# Self-correlation of one electron in the RPA and the dissociation of H₂⁺

The direct random-phase approximation (RPA) gives a single electron a negative correlation energy, although the true value is zero. For one electron in two levels with gap $\Delta$ and transition Coulomb integral $K$,

$$E_c=\frac12\left[\sqrt{\Delta^2+2\Delta K}-\Delta-K\right].\tag{1}$$

## Model and conventions

We use Hartree atomic units (energies in Ha, lengths in bohr), fixed nuclei and the interaction $v=1/|\mathbf r-\mathbf r'|$. Two real orthonormal orbitals are kept, an occupied $\phi_i$ and an empty $\phi_a$. They diagonalise the bare Hamiltonian $h=-\tfrac12\nabla^2+v_{\rm ext}$ in the space they span, with $\Delta=\varepsilon_a-\varepsilon_i>0$. The electron has spin up. The density operator does not flip spin, so there is one transition and no sum over spin.

Coulomb integrals are written as

$$(pq|rs)=\iint\frac{\phi_p(\mathbf r)\phi_q(\mathbf r)\,\phi_r(\mathbf r')\phi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

The transition density is $\rho=\phi_i\phi_a$, and $K=(ia|ia)$ is its Coulomb integral with itself. The Coulomb kernel is positive definite, so $K>0$.

The electron–electron interaction is

$$W=\frac12\sum_{pqrs}(pq|rs)\,c_p^\dagger c_r^\dagger c_s c_q.\tag{2}$$

Every term has two annihilation operators on the right and gives zero on any one-electron state. The ground-state energy of $h+\lambda W$ is therefore $\varepsilon_i$ for every coupling strength $\lambda$. In the reference state $\phi_i$, the Hartree energy $\tfrac12(ii|ii)$ cancels the exchange energy $-\tfrac12(ii|ii)$. The reference energy is thus already $\varepsilon_i$, and **the true correlation energy is zero**. The RPA electronic energy is $\varepsilon_i+E_c$, so all of $E_c$ is error.

## Route 1: response function and coupling-constant integration

The adiabatic-connection fluctuation–dissipation theorem expresses the correlation energy through the density response $\chi_\lambda$ at imaginary frequency:

$$E_c=-\frac1{2\pi}\int_0^1d\lambda\int_0^\infty d\omega\;\mathrm{Tr}\left\{v\left[\chi_\lambda(i\omega)-\chi_0(i\omega)\right]\right\}.\tag{3}$$

It holds for a nondegenerate ground state that is followed continuously in $\lambda$ at fixed density. For one electron of fixed spin, the potential that keeps the density fixed is $v_{\rm ext}$ at every $\lambda$.

**The bubble.** Take $G_p(i\nu)=1/(i\nu-\varepsilon_p+\mu)$ with the chemical potential $\mu$ in the gap. Closing the contour around the pole of the occupied level gives

$$\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,G_i(i\nu)\,G_a(i\nu+i\omega)=\frac1{i\omega-\Delta}.$$

The term with $i$ and $a$ interchanged is the complex conjugate. Their sum is

$$\chi_0(\mathbf r,\mathbf r';i\omega)=-g(\omega)\,\rho(\mathbf r)\rho(\mathbf r'),\qquad g(\omega)=\frac{2\Delta}{\omega^2+\Delta^2}.$$

**The ring sum.** The RPA is defined by the Dyson equation $\chi_\lambda=\chi_0+\chi_0\,\lambda v\,\chi_\lambda$. Since $\chi_0$ has rank one, the solution has the form $\chi_\lambda=-g_\lambda\,\rho(\mathbf r)\rho(\mathbf r')$. Each Coulomb line joins two transition densities and supplies a factor $K$. Hence $g_\lambda=g-\lambda Kg\,g_\lambda$, or

$$g_\lambda=\frac{g}{1+\lambda Kg}=\frac{2\Delta}{\omega^2+\Omega_\lambda^2},\qquad\Omega_\lambda^2=\Delta(\Delta+2\lambda K).$$

**The integrals.** The trace is $\mathrm{Tr}\,(v\chi_\lambda)=-Kg_\lambda$, and $\int_0^\infty g_\lambda\,d\omega=\pi\Delta/\Omega_\lambda$. Equation (3) becomes

$$E_c=\frac K2\int_0^1\left(\frac{\Delta}{\Omega_\lambda}-1\right)d\lambda.\tag{4}$$

Because $d\Omega_\lambda/d\lambda=K\Delta/\Omega_\lambda$, the first term is a total derivative. With $\Omega_0=\Delta$ and $\Omega\equiv\Omega_1=\sqrt{\Delta^2+2\Delta K}$, the result is $E_c=\tfrac12(\Omega-\Delta-K)$, which is (1).

Doing the $\lambda$ integral first gives the equivalent form

$$E_c=\frac1{2\pi}\int_0^\infty\left[\ln(1+Kg)-Kg\right]d\omega.\tag{5}$$

The term of order $K^n$ in this integrand yields the ring diagram with $n$ bubbles, starting at $n=2$.

**Where the error enters.** The one-electron eigenstates do not depend on $\lambda$, so the true response is $\chi_\lambda=\chi_0$ and (3) vanishes. A Dyson equation with kernel $\lambda(v+f_x)$ reproduces this when the exchange kernel is $f_x=-v$. The RPA omits $f_x$. The electron then responds to the Hartree field of its own density fluctuation, and its excitation energy moves from $\Delta$ to $\Omega$.

## Route 2: diagonalising a boson Hamiltonian

This route works with operators and uses neither a frequency integral nor a coupling-constant integral.

**The particle–hole Hamiltonian.** Define $b^\dagger=c_a^\dagger c_i$ and $b=c_i^\dagger c_a$. The anticommutation rules give

$$c_p^\dagger c_r^\dagger c_sc_q=(c_p^\dagger c_q)(c_r^\dagger c_s)-\delta_{qr}\,c_p^\dagger c_s.$$

Keep those terms of (2) in which each of the pairs $pq$ and $rs$ is either $ia$ or $ai$. All four carry the integral $K$, and they add up to

$$W_K=\frac K2\left[(b+b^\dagger)^2-n_i-n_a\right],$$

where $n_p=c_p^\dagger c_p$. For one electron $n_i+n_a=1$ and $n_a=b^\dagger b$. With energies measured from $\varepsilon_i$,

$$H=\Delta\,b^\dagger b+\frac K2\left[(b+b^\dagger)^2-1\right].\tag{6}$$

No error has been made so far. On the one-electron states $b^2=b^{\dagger2}=0$ and $bb^\dagger+b^\dagger b=1$, so $(b+b^\dagger)^2=1$ and the interaction in (6) vanishes.

**The boson replacement.** In this route the RPA consists of replacing that algebra by $[b,b^\dagger]=1$, with the reference state as the boson vacuum $|0\rangle$. Then (6) becomes

$$H_B=A\,b^\dagger b+\frac K2\left(b^{\dagger2}+b^2\right),\qquad A=\Delta+K.$$

Since $\langle0|H_B|0\rangle=0$, the correlation energy is the lowest eigenvalue of $H_B$.

**The Bogoliubov transformation.** Put $b=\beta\cosh\theta-\beta^\dagger\sinh\theta$, which preserves the commutator. Normal ordering in $\beta$ gives

$$\begin{aligned}H_B={}&(A\cosh2\theta-K\sinh2\theta)\,\beta^\dagger\beta\\&+\tfrac12(K\cosh2\theta-A\sinh2\theta)\left(\beta^{\dagger2}+\beta^2\right)\\&+A\sinh^2\theta-\tfrac12K\sinh2\theta.\end{aligned}$$

The second line vanishes for $\tanh2\theta=K/A$, which has a real solution because $\Delta>0$. Then

$$\cosh2\theta=\frac A\Omega,\qquad\sinh2\theta=\frac K\Omega,\qquad\Omega=\sqrt{A^2-K^2}=\sqrt{\Delta^2+2\Delta K}.$$

Using $\sinh^2\theta=\tfrac12(\cosh2\theta-1)$, we obtain

$$H_B=\Omega\,\beta^\dagger\beta+\frac12(\Omega-A).$$

The lowest eigenvalue is $\tfrac12(\Omega-\Delta-K)$, which is again (1).

**Where the error enters.** The ground state is annihilated by $\beta=b\cosh\theta+b^\dagger\sinh\theta$, so it is proportional to $\exp(-\tfrac12\tanh\theta\;b^{\dagger2})|0\rangle$. The energy is lowered by mixing in states in which the same electron has been excited twice, four times and so on. The Pauli principle forbids all of them. The mean number of excitations is

$$N_b=\langle b^\dagger b\rangle=\sinh^2\theta=\frac12\left(\frac{\Delta+K}{\Omega}-1\right).\tag{7}$$

It diverges as $\Delta\to0$, whereas the true operator $b^\dagger b=n_a$ cannot exceed 1.

## Large and small gaps

Since $\Omega^2-(\Delta+K)^2=-K^2$, equation (1) can be written as

$$E_c=-\frac{K^2}{2(\Omega+\Delta+K)}.$$

Thus $-K/2<E_c<0$ for all positive $\Delta$ and $K$.

For $K<\Delta/2$ the binomial series of the square root converges:

$$E_c=-\frac{K^2}{4\Delta}+\frac{K^3}{4\Delta^2}-\dots\tag{8}$$

The leading term is the second-order ring diagram. For $\Delta\ll K$ the expansion is instead

$$E_c=-\frac K2+\sqrt{\frac{K\Delta}2}-\frac\Delta2+\dots\tag{9}$$

When the gap closes, the second-order ring diverges, while the summed expression tends to $-K/2$.

## Hydrogen atom: the 1s–2p transitions

The gap is $\Delta=\tfrac12-\tfrac18=\tfrac38$. The reduced radial functions are $2re^{-r}$ and $r^2e^{-r/2}/(2\sqrt6)$, with product $p(r)=r^3e^{-3r/2}/\sqrt6$. The transition density has dipole symmetry and selects the $l=1$ term of the multipole expansion of $v$. With $r_<$ and $r_>$ the smaller and larger of $r$ and $r'$,

$$K=\frac13\iint p(r)\,p(r')\,\frac{r_<}{r_>^2}\,dr\,dr'=\frac19\int_0^\infty r^4\left(\frac{2r}3+\frac49\right)e^{-3r}\,dr.$$

This gives $K$ = 0.0171 Ha and $K/(\Delta/2)$ = 0.0910, so the series (8) converges. Coulomb integrals between the $2p_x$, $2p_y$ and $2p_z$ transition densities vanish by reflection symmetry, and the three contributions add. Three times (1) gives −5.58 × 10⁻⁴ Ha, or −15.2 meV. Three times the leading term of (8) gives −5.83 × 10⁻⁴ Ha.

Further transitions cannot cancel this error. For any number of them, (5) holds with a trace taken and with $Kg$ replaced by the operator $\Pi=-v^{1/2}\chi_0v^{1/2}$. Each transition adds a positive semidefinite term to $\Pi$, so by Weyl's monotonicity theorem no eigenvalue of $\Pi$ decreases. The function $\ln(1+x)-x$ decreases for $x\ge0$. The 1s–2p value is therefore an upper bound on the full RPA correlation energy of the atom, with all bound and continuum states included.

## Stretched H₂⁺

As a model, take one orbital $u_n=e^{-r_n}/\sqrt\pi$ on each of two protons a distance $R$ apart, with $r_n$ the distance from proton $n$. The occupied and empty orbitals are

$$\phi_{i,a}=\frac{u_1\pm u_2}{\sqrt{2(1\pm S)}},\qquad S=\langle u_1|u_2\rangle=e^{-R}\left(1+R+\frac{R^2}3\right).$$

The matrix elements of $h$ are $h_{11}=h_{22}=-\tfrac12-j$ and $h_{12}=-\tfrac12S-k$, where

$$j=\langle u_1|r_2^{-1}|u_1\rangle=\frac1R-e^{-2R}\left(1+\frac1R\right),\qquad k=\langle u_1|r_1^{-1}|u_2\rangle=e^{-R}(1+R).$$

It follows that

$$\varepsilon_{i,a}=-\frac12-\frac{j\pm k}{1\pm S},\qquad\Delta=\frac{2(k-jS)}{1-S^2}.$$

The transition density is $\rho=(u_1^2-u_2^2)/(2\sqrt{1-S^2})$. Its Coulomb integral involves the on-site repulsion $U$ of $u_1^2$ with itself and the intersite repulsion $J$ of $u_1^2$ with $u_2^2$. A 1s cloud produces the potential $1/r-e^{-2r}(1+1/r)$, and integrating this over each cloud gives

$$U=\frac58,\qquad J=\frac1R-e^{-2R}\left(\frac1R+\frac{11}8+\frac{3R}4+\frac{R^2}6\right),\qquad K=\frac{U-J}{2(1-S^2)}.$$

At large $R$ the gap closes as $\Delta\simeq\tfrac43Re^{-R}$, while $K\simeq U/2-1/(2R)$ stays finite. Equation (9) then gives

$$E_c\simeq-\frac K2\simeq-\frac U4+\frac1{4R}.\tag{10}$$

The leading remainder, $\sqrt{K\Delta/2}$, decays as $\sqrt R\,e^{-R/2}$. The table lists the model's values, with energies in Ha.

| $R$ (bohr) | $\Delta$ | $K$ | $E_c$ from (1) | Asymptote (10) | $N_b$ from (7) |
|---|---|---|---|---|---|
| 2 | 0.393 | 0.152 | -0.0108 | -0.0312 | 0.0206 |
| 5 | 0.0426 | 0.215 | -0.0577 | -0.1062 | 0.407 |
| 10 | 5.96 × 10⁻⁴ | 0.263 | -0.1227 | -0.1313 | 6.93 |
| 20 | 5.48 × 10⁻⁸ | 0.288 | -0.1437 | -0.1437 | 810 |

With the proton repulsion included, $\varepsilon_i+1/R$ approaches $-\tfrac12$ exponentially. The RPA total energy therefore behaves as

$$E(R)\simeq-\frac12-\frac U4+\frac1{4R}.$$

In the same basis an isolated atom has one orbital and no transition, so an atom plus a proton has energy $-\tfrac12$. The RPA curve has a spurious repulsive tail $1/(4R)$ and ends $U/4=5/32$ Ha, or 4.25 eV, below the energy of its fragments. The RPA on this reference is thus not size-consistent.

Beyond the bonding well the RPA total energy $\varepsilon_i+1/R+E_c$ passes over a spurious maximum and falls again, while the exact energy in the same two-orbital basis, $\varepsilon_i+1/R$, rises to $-\tfrac12$. At large $R$ the RPA curve joins its asymptote and sinks towards -0.656 Ha, below the bottom of the well itself.

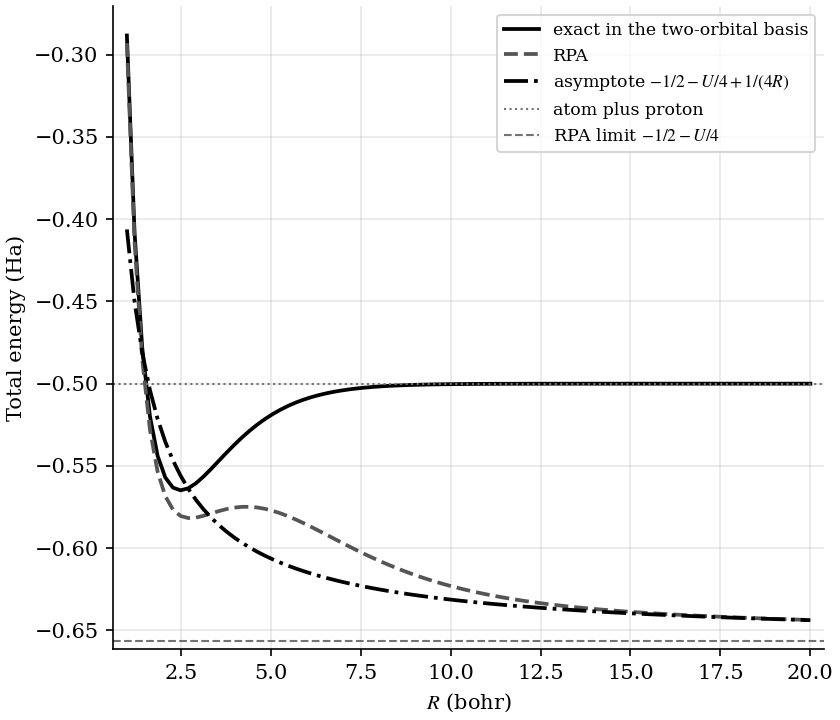

At infinite separation, every combination $\phi_i=\sqrt q\,u_1+\sqrt{1-q}\,u_2$ with $0\le q\le1$ is a ground state of $h$. Its orthogonal partner gives $\rho=\sqrt{q(1-q)}\,(u_1^2-u_2^2)$ and $K=2Uq(1-q)$. The zero-gap limit of (1) is then $E_c=-Uq(1-q)$. The error vanishes for an electron localised on one proton and is largest for the symmetric state $q=\tfrac12$.

## What each route assumes

**Both routes** assume one electron of fixed spin, two real orbitals and $\Delta>0$. The orbitals and the gap come from the bare $h$ and are not updated. Equation (10) further assumes the two-orbital 1s basis, the symmetric reference and large $R$.

**Route 1** assumes:

- The ground state is nondegenerate and continuous along a fixed-density path, so that (3) applies. The one-electron model satisfies this.
- The kernel of the Dyson equation is $\lambda v$ without exchange. This is the approximation.
- The limit $\Delta\to0$ is taken after the frequency integral. Setting $\Delta=0$ first makes $g$ vanish at every $\omega>0$ and loses the term $-K/2$.

It does not need the ring series to converge, because the Dyson equation is solved in closed form.

**Route 2** assumes:

- The interaction is reduced to its particle–hole terms, and $n_i+n_a=1$ is inserted before the algebra is changed. Both steps are identities on one-electron states, and the second fixes the zero of energy.
- The transition operator obeys $[b,b^\dagger]=1$. This is the approximation.
- The inequality $A>K$ holds, so that $H_B$ has a normalisable ground state. The value $-K/2$ is reached as a limit.

**The two approximations give the same density fluctuation.** In Route 2, $b+b^\dagger=e^{-\theta}(\beta+\beta^\dagger)$, so the ground state has $\langle(b+b^\dagger)^2\rangle=e^{-2\theta}=\Delta/\Omega$. With $K$ scaled to $\lambda K$ this becomes $\Delta/\Omega_\lambda$, and the Hellmann–Feynman theorem applied to (6) reproduces (4). Both routes let this fluctuation fall below 1, the value it has in every state of one electron in two levels, and the self-correlation energy (1) is $K/2$ times that change, integrated over $\lambda$.